THE GATE-SCREENED ACOUSTIC PLASMON OF GRAPHENE

Lecturer: We want the velocity s of the mode ω = sq in a doped graphene sheet at distance d from a metal. The conventions are SI units, e > 0, electron doping, zero temperature, band energy E = ħvk near each Dirac point, and g = 4 for spin and valley. Collisions and retardation are left out. Densities and potentials vary as exp(iqx − iωt) with q > 0 and ω > 0.

Student: And the many-body approximation?

Lecturer: The random phase approximation, RPA. The electrons respond as independent particles, δn = χU, where U is the potential energy that δn itself produces, U = Vδn. A free oscillation therefore needs 1 = Vχ. We find V, then χ, then s.

PROBLEM 1. THE INTERACTION NEXT TO A METAL

The sheet lies at z = 0 with vacuum above it. A uniform spacer of relative permittivity ε fills −d < z < 0, and a perfect conductor begins at z = −d. Find V(q) and its limit for qd → 0.

Solution

Lecturer: Laplace's equation, continuity at z = 0 and zero potential on the metal give

φ = φ₀ exp(−qz) for z > 0,
φ = φ₀ sinh[q(z + d)]/sinh(qd) for −d < z < 0.

The jump of the normal displacement equals the sheet charge −eδn:

ε₀ q φ₀ [1 + ε coth(qd)] = −eδn.

With U = −eφ₀ this becomes

V(q) = e² / {ε₀ q [1 + ε coth(qd)]}.

For qd → 0, q coth(qd) → 1/d, so

V → e²d/(ε₀ε).

Student: There is vacuum on one side. Shouldn't the permittivity be the average (1 + ε)/2?

Lecturer: Compare the two terms in the denominator. The vacuum contributes q and the spacer contributes ε/d, so their ratio is qd/ε, which vanishes in our limit. The average belongs to the opposite limit: for qd → ∞ the hyperbolic cotangent tends to 1 and the denominator becomes ε₀q(1 + ε).

Student: So near the metal the sheet is one plate of a capacitor.

Lecturer: Yes. V is e² divided by the capacitance per area ε₀ε/d, and it no longer depends on q.

PROBLEM 2. THE INTRABAND RESPONSE

Find χ for q ≪ k_F and ω > vq, keeping transitions within the conduction band.

Solution

Lecturer: The intraband sum is

χ = g ∫ d²k/(2π)² [f(k) − f(k+q)] / [ħω + E(k) − E(k+q)].

The overlap factor of the two spinors tends to 1 for q/k_F → 0. Let θ be the angle between k and q. To first order in q,

E(k+q) − E(k) = ħvq cos θ,
f(k) − f(k+q) = δ(E − E_F) ħvq cos θ.

The radial integral gives the density of states at the Fermi level,

D = g k_F/(2πħv).

With x = ω/(vq), an average over θ remains:

χ = D ⟨cos θ/(x − cos θ)⟩.

Write cos θ/(x − cos θ) = x/(x − cos θ) − 1 and use ⟨1/(x − cos θ)⟩ = 1/√(x² − 1) for x > 1:

χ = D [x/√(x² − 1) − 1].

Student: That is positive. Electrons should move away from a potential hill, so I would expect a negative χ.

Lecturer: In the static case they do: at x = 0 the integrand is −1 and χ = −D. For x > 1 the drive is faster than every electron's own frequency vq cos θ, and the bracket is positive because x > √(x² − 1). Since V > 0, the condition 1 = Vχ needs exactly this sign.

Student: You also dropped the transitions from the valence band. Graphene has no gap to justify that.

Lecturer: Doping blocks the ones with k < k_F. For the rest, the squared overlap between the bands is q² sin²θ/(4k²) to leading order. For ħω ≪ 2E_F, the resonant and antiresonant terms add up to −1/(ħvk). Hence

χ_inter = −(g/2π) ∫ k dk [q²/(8k²)] [1/(ħvk)], with k from k_F to ∞,
χ_inter = −g q²/(16πħv k_F).

Divided by D, this is −q²/(8k_F²). The intraband part at fixed x does not shrink with q, so the interband part drops out as q/k_F → 0.

PROBLEM 3. THE VELOCITY

Combine the two limits and solve for s. Show that the mode lies above the intraband continuum, ω ≤ vq.

Solution

Lecturer: Define β = DV in the limit qd → 0:

β = [g k_F/(2πħv)] [e²d/(ε₀ε)] = 2gαk_F d, with α = e²/(4πε₀εħv).

The ε in α is that of the spacer, by Problem 1. With x = s/v the condition 1 = Vχ reads

x/√(x² − 1) = (1 + β)/β.

Square it and collect x²:

x² [(1 + β)² − β²] = (1 + β)².

The bracket is 1 + 2β, so

s = v (1 + β)/√(1 + 2β).

Student: Squaring can create false roots. And perhaps there is a second true one.

Lecturer: Test the root. It gives

x² − 1 = β²/(1 + 2β),

so √(x² − 1) = β/√(1 + 2β), and x/√(x² − 1) is indeed (1 + β)/β. For uniqueness, the derivative of x/√(x² − 1) is −(x² − 1)^(−3/2). The function falls steadily from +∞ to 1 on x > 1 and takes the value (1 + β)/β once.

Student: If I push the metal closer, β goes to zero. Then the restoring force vanishes, and the mode should sink into the continuum.

Lecturer: The line above forbids it: x² − 1 is positive for every β > 0, so s > v. For small β the expansion is

s = v (1 + β²/2 + …).

The mode approaches the edge ω = vq from above as d → 0. The electrons' own motion keeps the velocity at v even when the electrostatic force disappears.

PROBLEM 4. WHAT THE LOCAL RESULT MISSES

Derive the velocity from the local response, in which χ is expanded for vq ≪ ω, and compare it with s.

Solution

Lecturer: For large x,

x/√(x² − 1) − 1 = 1/(2x²) + …,

so χ ≈ D v²q²/(2ω²). Then 1 = Vχ gives

s_loc = v √(β/2).

Student: We are already at q → 0. A long-wavelength expansion ought to be safe there.

Lecturer: The expansion parameter is vq/ω. On a linear branch this equals v/s, whatever q is. Making q smaller does not make it smaller; making β larger does.

Student: How large is the difference, then?

Lecturer: Subtract the squares:

s² − s_loc² = v² [(1 + β)²/(1 + 2β) − β/2] = v² (2 + 3β)/[2(1 + 2β)].

The right side is positive, so the local velocity is too low for every β > 0. For β → ∞ it tends to 3v²/4, while s_loc² grows without bound. The ratio s/s_loc therefore tends to 1 for β ≫ 1.

Student: And for small β?

Lecturer: There s_loc tends to zero while s tends to v. The local result falls below v as soon as β < 2. It then places the mode inside the continuum, contrary to Problem 3.

The full velocity s lies above the local velocity s_loc for every β; both are plotted in units of v against β, in the limits qd → 0 and q/k_F → 0. The local curve drops through the continuum edge at β = 2, while the full curve stays above the edge and meets it only as β → 0.

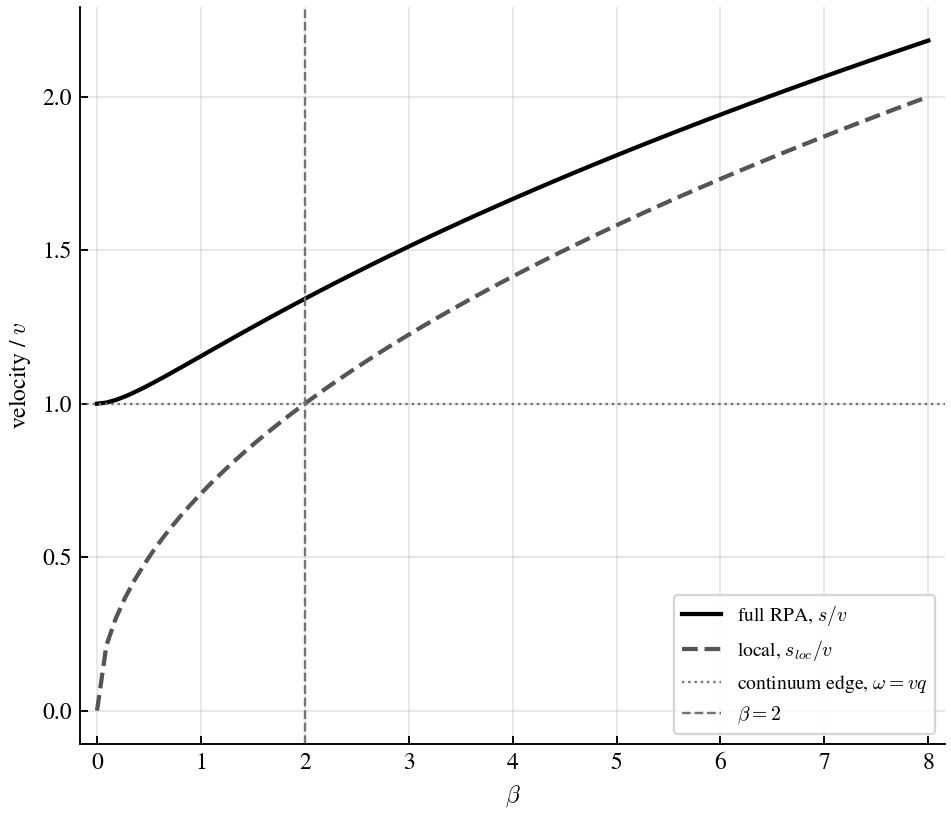

PROBLEM 5. GRAPHENE ON MONOLAYER hBN ON METAL

The graphene–metal distance is d = 0.7 nm and the electron density is n = 5 × 10¹² cm⁻². Model the hBN layer as a uniform spacer filling this distance, with an assumed relative permittivity ε = 3. Take an assumed Dirac velocity v = 10⁶ m/s and treat the metal as a perfect conductor. Find s and compare it with the local result.

Solution

Lecturer: Counting states gives n = g k_F²/(4π), hence k_F = √(4πn/g). The steps are:

k_F = 0.396 nm⁻¹
α = 0.729
β = 2gαk_F d = 1.62
s/v = (1 + β)/√(1 + 2β) = 1.27
s = 1.27 × 10⁶ m/s
s_loc/v = √(β/2) = 0.900

Student: The local velocity is below v.

Lecturer: Yes, because β < 2 here. In this model the local formula misplaces the mode, whereas the RPA result keeps it above the continuum.

Student: Suppose I raise the density until the local velocity just reaches v. Does the local formula then become right?

Lecturer: That happens at β = 2, or k_F = 1/(gαd). With the same ε, v and d, the density is 7.63 × 10¹² cm⁻². But at β = 2 the full result is s = 3v/√5 = 1.34 v, so the local value is still too low.

Student: One more objection. A real wave has a finite q, and you used qd → 0. Take q = 0.02 nm⁻¹.

Lecturer: Then qd = 0.0140 and q/k_F = 0.0505. Keep the leading-order χ of Problem 2, but use the full V(q) of Problem 1. The algebra of Problem 3 used β merely as a name for DV, so replace β by

β_q = D V(q) = 1.611.

This gives ω/q = 1.271 v, which is 0.11 % below the limiting velocity. The quantum energy ħω is 16.7 meV, below the interband threshold 2E_F = 522 meV.

Student: So for this model the answer is s = 1.27 v, and the metal has not pulled the plasmon below the Dirac velocity.

Lecturer: Correct, and by Problem 3 no choice of d > 0 can do so within the premises used: the intraband RPA at zero temperature, with qd ≪ 1 and q ≪ k_F.